# Finding a growth rate from the error of an estimate

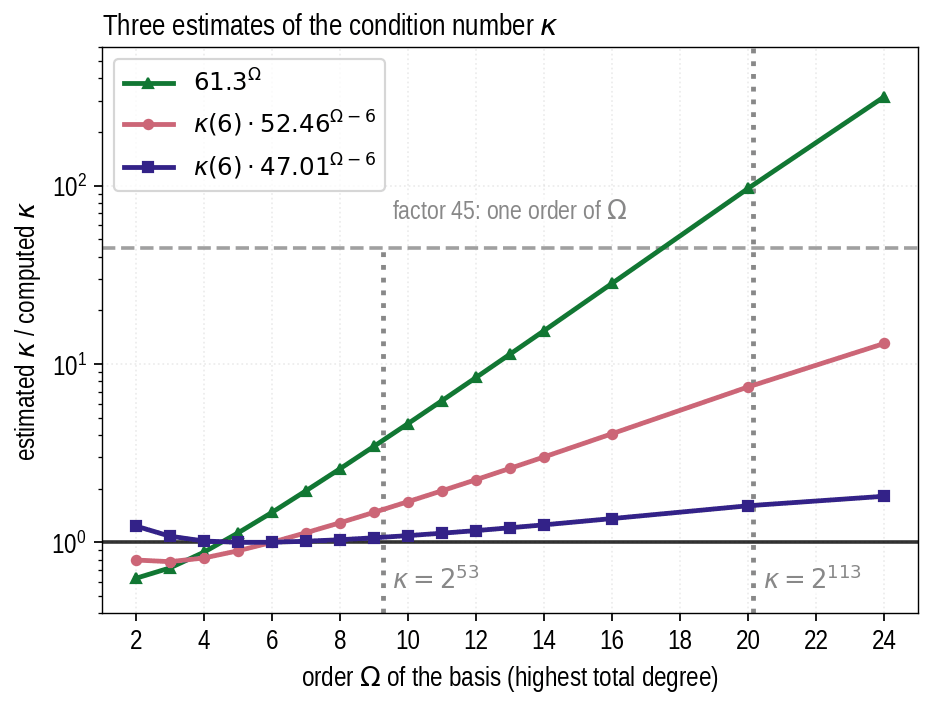

**Given.** Helium wavefunctions can be built from an exponential times powers of $r_1+r_2$, $r_1-r_2$ and $r_{12}$, up to total degree $\Omega$. The condition number $\kappa$ is the ratio of the largest to the smallest eigenvalue of their overlap matrix, here for singlet S functions normalized to one. Each curve shows a simple formula for $\kappa$ divided by the numerically computed $\kappa$.

**Wanted.** The mean factor $g$ by which the computed $\kappa$ grows per order between $\Omega=10$ and $20$. Does this factor stay constant outside that range?

**Step 1: turn slope into growth.** The formula behind the pink curve gains a factor 52.46 per order and the computed $\kappa$ gains $g$, so the plotted ratio gains $52.46/g$. The curve reads about 1.7 at $\Omega=10$ and 7.4 at $\Omega=20$:

$$\frac{52.46}{g}\approx\left(\frac{7.4}{1.7}\right)^{1/10}\approx1.158,\qquad g\approx45.3 .$$

The tenth root is forgiving: a 5% error in the ratio of the two readings shifts $g$ by only about 0.2.

**Step 2: check without the curves.** The dotted lines mark where $\kappa$ reaches $2^{53}$ and $2^{113}$. Between them $\kappa$ gains 60 factors of two. Read their horizontal separation $\Delta\Omega$ and compute

$$g=2^{60/\Delta\Omega}.$$

A reading good to 0.1 order should bring you within about two units of Step 1. The result also has a practical meaning: each added order costs $\log_2 45.3\approx5.5$ more bits if $\kappa$ times the rounding unit is to stay the same.

**Step 3: test for constancy.** Use the dark blue curve, whose formula grows by 47.01 per order. Its slope compares $g$ with that number:

- falling: $g>47.01$
- level: $g=47.01$
- rising: $g<47.01$

Follow it from the left. The growth factor starts above 47.01, passes through it where the curve bottoms out, and then stays below. Now compare the last two segments, which are equally wide. The final one is less steep, so $g$ has begun to rise again.

**Step 4: look beyond the last point.** For this basis it can be proved that the long-run exponential rate of $\kappa$, in the sense of the limit superior of $\kappa^{1/\Omega}$, is 52.46. The dark blue formula, the closest of the three at $\Omega=24$, therefore has too small a rate. Somewhere beyond the plotted range its curve must drop below the black line, and at some still higher orders it will underestimate $\kappa$ by any factor you care to name.

**Answer.** $g\approx45$ per order between $\Omega=10$ and $20$. It is a local value: the growth is faster at the lowest orders, and it is picking up again at the right edge.